# Two light poles and a grating

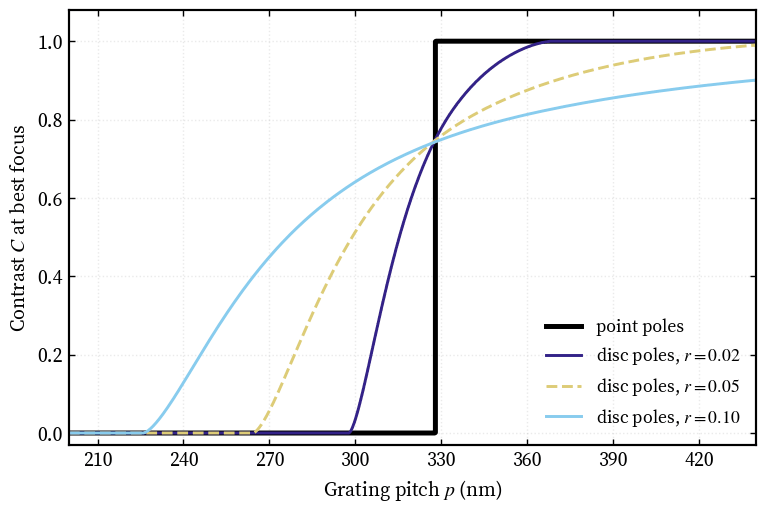

*Calculated for an ideal lens. Two poles of light, left and right, illuminate a grating that diffracts up and down. $r$ is the pole radius divided by the radius of the lens opening; $C=0$ means no stripes in the image.*

**Examiner:** Start with the black line. What happens at the step?

**Student:** To its left, only the undiffracted beam from each pole passes the lens. One wave alone gives even brightness. Coarser gratings diffract less, so at the step both first-order beams enter together, and interference makes stripes.

**Examiner:** Now give the poles some size.

**Student:** The inner parts of each disc leave their diffracted beams more room, so stripes survive at finer pitch. Larger poles therefore always give better contrast.

**Examiner:** Compare the coloured curves at 300 nm, then at 360 nm.

**Student:** Their order reverses! At 360 nm, the outer parts of the larger discs still lose diffracted beams. Size buys finer stripes and pays with contrast at coarser pitch.

**Examiner:** Why do the coloured curves meet almost on the black step?

**Student:** There, the first-order beam from a disc's centre just reaches the lens rim. The rim cuts that order's disc roughly in half, whatever its size. Nearly equal shares pass, so the contrasts nearly agree.